# Inversion and von Neumann rejection sampling

## 1. Premises

- **P1.** The random numbers $U_1,V_1,U_2,V_2,\dots$ are independent and uniform on the open interval $(0,1)$, so each obeys $\Pr(U\le c)=c$ for $0\le c\le 1$. Arithmetic on them is done without rounding.
- **P2.** The target is a distribution on the real line with distribution function $F$. This function is non-decreasing and right-continuous, and it tends to $0$ as $x\to-\infty$ and to $1$ as $x\to+\infty$.

To *sample* $F$ means to build from the random numbers a variable $X$ with $\Pr(X\le x)=F(x)$ for every $x$. Angle brackets denote means, and $\operatorname{Var}$ denotes a variance.

## 2. Inversion

P2 allows $F$ to have jumps and flat stretches, so we define its inverse as

$$F^{-1}(u)=\inf\{x: F(x)\ge u\},\qquad 0<u<1.$$

The set is non-empty because $F$ tends to $1$, and it is bounded below because $F$ tends to $0$. The infimum is therefore finite. Approaching it from the right and using right-continuity gives $F(F^{-1}(u))\ge u$.

> **Predict.** Which condition on $u$ is equivalent to $F^{-1}(u)\le x$?

If $u\le F(x)$, then $x$ belongs to the set, so $F^{-1}(u)\le x$. Conversely, if $F^{-1}(u)\le x$, monotonicity gives $F(x)\ge F(F^{-1}(u))\ge u$. The conditions $F^{-1}(u)\le x$ and $u\le F(x)$ are thus equivalent, and P1 yields

$$\Pr\big(F^{-1}(U)\le x\big)=\Pr\big(U\le F(x)\big)=F(x).\tag{1}$$

This is the **inversion theorem**: $X=F^{-1}(U)$ samples $F$. For discrete values $x_1<x_2<\dots$ with probabilities $w_1,w_2,\dots$, it selects the first $x_k$ for which $w_1+\dots+w_k\ge U$.

> **Predict.** What does inversion give for the exponential density $b\,e^{-bx}$ on $x\ge0$, with $b>0$?

Integration gives $F(x)=1-e^{-bx}$, and solving $F(x)=u$ gives $x=-\ln(1-u)/b$. Since $\Pr(1-U\le c)=\Pr(U\ge 1-c)=c$, the variable $1-U$ is uniform too. We may therefore use

$$X=-\frac{\ln U}{b}.\tag{2}$$

## 3. Rejection

Rejection replaces the inversion of $F$ by the inversion of another distribution, followed by a test.

- **P3.** The target has a normalised density $p$. A normalised *proposal* density $q$ and a finite constant $M$ satisfy $p(x)\le M q(x)$ for every $x$.

Integrating the inequality gives $M\ge1$. Define the acceptance function

$$a(x)=\frac{p(x)}{Mq(x)}\tag{3}$$

where $q>0$, and set $a=0$ where $q=0$. By P3, $p$ vanishes wherever $q$ does, so $0\le a\le1$ and $qa=p/M$ hold everywhere.

Trial number $i$ consists of three steps:

1. Draw a candidate $Y_i$ from $q$ by inversion of $U_i$.
2. If $V_i\le a(Y_i)$, accept it and return $X=Y_i$.
3. Otherwise discard the candidate and begin trial $i+1$.

Let $N$ be the number of trials, including the accepted one.

### A single trial

> **Predict.** What is the probability that one trial is accepted and has its candidate at or below $x$?

Because $V_i$ is independent of $Y_i$, a candidate at $y$ passes with probability $a(y)$. Weighting this with the density of candidates gives

$$\Pr(Y_i\le x,\ \text{accepted})=\int_{-\infty}^{x}q(y)\,a(y)\,dy=\frac{F(x)}{M}.\tag{4}$$

Letting $x\to\infty$ shows that the **acceptance probability is $1/M$**. A trial is rejected with probability $r=1-1/M$, where $0\le r<1$.

### The whole loop

> **Predict.** Is a value returned after many rejections distributed differently from one returned at the first trial?

The event "$N=n$ and $X\le x$" consists of $n-1$ rejections followed by the event in (4). Different trials use different random numbers, so their probabilities multiply:

$$\Pr(N=n,\ X\le x)=r^{\,n-1}\,\frac{F(x)}{M},\qquad n=1,2,\dots\tag{5}$$

Here $r^0=1$ by convention, also for $r=0$. Summing over $n$ with $\sum_{n\ge1}r^{n-1}=1/(1-r)=M$ gives

$$\Pr(X\le x)=F(x).\tag{6}$$

The **returned value has density $p$**, whichever $q$ and $M$ were chosen within P3. Letting $x\to\infty$ in (5) gives instead the **geometric law**

$$\Pr(N=n)=\frac{r^{\,n-1}}{M}.\tag{7}$$

The probability of more than $n$ trials is $r^n$, which tends to zero, so the loop ends with probability one. Expression (5) is the product of (6) and (7). Hence $X$ and $N$ are independent, and a late acceptance has the same distribution as an early one.

### The cost

> **Predict.** What are the mean and variance of $N$?

Differentiating the geometric series once and twice with respect to $r$ gives

$$\sum_{n\ge1}n\,r^{n-1}=\frac{1}{(1-r)^2}=M^2,\qquad \sum_{n\ge2}n(n-1)\,r^{n-2}=\frac{2}{(1-r)^3}=2M^3.$$

With (7), these sums give $\langle N\rangle=M$ and $\langle N(N-1)\rangle=2rM^2=2M(M-1)$. Adding $\langle N\rangle-\langle N\rangle^2$ to the latter gives the variance:

$$\langle N\rangle=M,\qquad \operatorname{Var}N=M(M-1).\tag{8}$$

Means and variances of independent counts add, so $K$ samples take $KM$ trials on average, with standard deviation $\sqrt{KM(M-1)}$.

### The role of the bound

Suppose $p=f/Z$, where $f$ is known and $Z$ is its integral. A bound $f\le Cq$ satisfies P3 with $M=C/Z$, and (3) becomes $a=f/(Cq)$. The algorithm can therefore run without a value for $Z$.

> **Predict.** What is returned if $M$ is too small, so that $p>Mq$ on some interval?

The test now passes with probability $\min[1,p/(Mq)]$, so the integrand in (4) becomes $\min(p,Mq)/M$. Repeating the sum over $n$ gives the output density

$$\frac{\min[p(x),Mq(x)]}{\int\min[p(y),Mq(y)]\,dy}.$$

The denominator is less than one. Every region with $0<p\le Mq$ is consequently sampled too often.

## 4. Self-scattering

- **P4.** A particle starts at time $0$ and follows a known path until its first real collision. Along this path the collision rate $\lambda(t)$ is piecewise continuous and obeys $0\le\lambda(t)\le\Gamma$, with $\Gamma$ a positive constant. Its integral $\Lambda(t)=\int_0^t\lambda(s)\,ds$ tends to infinity as $t\to\infty$.

By the meaning of a rate, the probability $S(t)$ of having had no collision obeys $dS/dt=-\lambda S$ with $S(0)=1$. Thus $S=e^{-\Lambda}$, and the collision time $t_c$ has density

$$g(t)=-\frac{dS}{dt}=\lambda(t)\,e^{-\Lambda(t)}.\tag{9}$$

Direct inversion requires solving $\Lambda(t_c)=-\ln U$. To avoid that equation, add a fictitious *self-scattering* process of rate $\Gamma-\lambda(t)$ that leaves the particle's state unchanged. The total rate is then the constant $\Gamma$, and (2) gives the flight times

$$\tau_i=-\frac{\ln U_i}{\Gamma}.\tag{10}$$

The event at $t_n=\tau_1+\dots+\tau_n$ is declared real if $V_n\le\lambda(t_n)/\Gamma$. Otherwise the particle continues along its path from $t_n$.

> **Predict.** Does (5) already prove that the first real event has density (9)?

It does not, because the clock keeps running after a rejection and successive candidate times are dependent. A separate sum over the rejections is needed.

The first $n$ flights have joint density $\prod_i\Gamma e^{-\Gamma\tau_i}=\Gamma^n e^{-\Gamma t_n}$. The change of variables from flights to event times has unit Jacobian, so this is also the density of $t_1<\dots<t_n$. Multiply it by the probabilities $1-\lambda(t_i)/\Gamma$ of $n-1$ self-scatterings and by the probability $\lambda(t)/\Gamma$ of a real event at $t_n=t$:

$$\lambda(t)\,e^{-\Gamma t}\prod_{i=1}^{n-1}\big[\Gamma-\lambda(t_i)\big].$$

The product is symmetric in the earlier times. Its integral over their ordered values is therefore $1/(n-1)!$ times the integral with each running freely from $0$ to $t$. The density for the first real event to be event number $n$ and to occur at $t$ is

$$g_n(t)=\lambda(t)\,e^{-\Gamma t}\,\frac{[\Gamma t-\Lambda(t)]^{n-1}}{(n-1)!}.\tag{11}$$

> **Predict.** What happens to $\Gamma$ when (11) is summed over $n$?

The sum is an exponential series, and $\Gamma$ cancels:

$$\sum_{n\ge1}g_n(t)=\lambda(t)\,e^{-\Gamma t}\,e^{\Gamma t-\Lambda(t)}=g(t).\tag{12}$$

**Self-scattering samples the collision time for any $\Gamma$ allowed by P4.** To find its cost, let $N$ now count flights and use $\sum_{n\ge1}n\,w^{n-1}/(n-1)!=(1+w)e^w$ with $w=\Gamma t-\Lambda$:

$$\langle N\rangle=\int_0^\infty g(t)\,[1+\Gamma t-\Lambda(t)]\,dt=\Gamma\langle t_c\rangle.\tag{13}$$

The terms $1-\Lambda$ drop out because the substitution $s=\Lambda(t)$ turns their contribution into $\int_0^\infty(1-s)e^{-s}ds=0$.

For constant $\lambda$, integrating (11) over $t$ gives $(\lambda/\Gamma)(1-\lambda/\Gamma)^{n-1}$, which is the geometric law (7) with $M=\Gamma/\lambda$. For a varying rate the count need not be geometric. If $\lambda$ jumps from $0$ to $\Gamma$ at a time $t_0$, the same integration gives $e^{-\Gamma t_0}(\Gamma t_0)^{n-1}/(n-1)!$, a Poisson law for $n-1$.

Inversion thus holds under P1 and P2, rejection under P1 to P3, and self-scattering under P1 and P4.

## 5. Illustration: the Planck spectrum of a filament

Model a tungsten filament as a grey body at the uniform temperature $T=$ 2800 K. Its emissivity is assumed independent of photon energy, and the numbers below belong to this model. We sample the photon energy $E$ weighted by radiated power, so that each sample represents an equal share of the emitted energy.

Put $x=E/(k_BT)$, where $k_B$ is Boltzmann's constant and $k_BT=$ 0.2413 eV. The constant emissivity cancels on normalisation, and Planck's law gives

$$p(x)=\frac1Z\,\frac{x^3}{e^x-1},\qquad x>0.$$

Expanding $1/(e^x-1)=\sum_{k\ge1}e^{-kx}$ and integrating the positive terms one by one gives $Z=\sum_{k\ge1}6/k^4=\pi^4/15$. Take the proposal $q(x)=b\,e^{-bx}$, which is sampled by (2).

### Choosing the envelope

> **Predict.** Which values of $b$ allow a finite $M$, and how small can $M$ be?

At large $x$ the ratio $p/q$ varies as $x^3e^{(b-1)x}$, and at small $x$ it tends to zero, so it is bounded for $0<b<1$. The exponential lies above its tangent at $y=1$, which means $e^y\ge ey$. With $y=bx$, P3 then requires, for every $x>0$,

$$M\ge\frac{p(x)\,e^{bx}}{b}\ge e\,x\,p(x).\tag{14}$$

This lower bound is strongest where $xp(x)$ is largest. The logarithmic derivative of $xp(x)$ is $4/x-1/(1-e^{-x})$, which has the sign of $4(1-e^{-x})-x$. That function starts from zero with positive slope, is concave, and tends to $-\infty$. The maximum therefore lies at the single positive root of

$$x_*=4\,(1-e^{-x_*}).\tag{15}$$

Equality in the second step of (14) at $x_*$ requires $b=1/x_*$.

> **Predict.** With this $b$, does $p/q$ peak at $x_*$, so that the lower bound is attained?

For $h=\ln(p/q)$, differentiation gives

$$h'(x)=\frac3x-\frac{1}{1-e^{-x}}+\frac1{x_*},\qquad h''(x)=-\frac{3}{x^2}+\frac{1}{4\sinh^2(x/2)}.$$

Equation (15) makes $h'(x_*)=0$. Since $2\sinh(x/2)>x$ for $x>0$, we have $h''<-2/x^2<0$, so $x_*$ is the global maximum. The smallest bound attainable with an exponential proposal, and its acceptance function, are therefore

$$M=\frac{e}{Z}\,\frac{x_*^4}{e^{x_*}-1},\qquad a(x)=\left(\frac{x}{x_*}\right)^{3}\frac{e^{x_*}-1}{e^x-1}\;e^{x/x_*-1}.\tag{16}$$

Solving (15) gives $x_*=$ 3.9207, hence $b=$ 0.2551 and $M=$ 2.0008. The acceptance probability is $1/M=$ 0.4998.

The density $p(x)$ of the Planck spectrum is plotted against $x=E/(k_BT)$ together with its envelope $Mq(x)$, for $b=$ 0.2551 and $M=$ 2.0008. The ratio of the two heights is $a(x)$: the curves touch at $x_*=$ 3.9207, where every candidate is accepted, while most candidates at small $x$ and far out in the tail are rejected. The area between the curves is $M-1$, the mean number of rejections per sample.

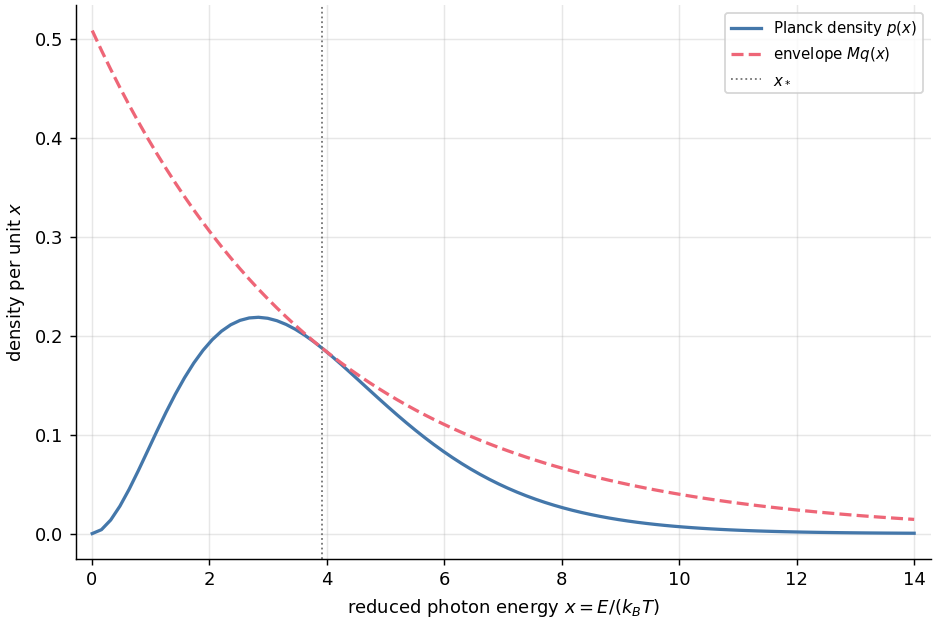

### Running the sampler

Take the following made-up pairs of random numbers.

| Trial | $U$ | $V$ | $Y=-x_*\ln U$ | $a(Y)$ |
|---|---|---|---|---|
| 1 | 0.9 | 0.5 | 0.413 | 0.0462 |
| 2 | 0.05 | 0.6 | 11.7 | 0.0775 |
| 3 | 0.4 | 0.7 | 3.59 | 0.990 |

> **Predict.** Which trial ends the loop, and which photon energy is returned?

The first two trials have $V>a(Y)$ and are rejected. The third has $V\le a(Y)$, so $N=3$ and the returned energy is $E=k_BT\,Y_3=$ 0.867 eV.

By (8), drawing 10000 such energies takes 20008 trials on average, with a standard deviation of 142 trials. By (6), the accepted energies follow the Planck power spectrum. The expansion used for $Z$ gives $\int_0^\infty x^4\,dx/(e^x-1)=24\,\zeta(5)$, where $\zeta(5)=\sum_{k\ge1}k^{-5}$. The mean of the accepted energies is therefore $\langle E\rangle=24\,\zeta(5)\,k_BT/Z=$ 0.925 eV.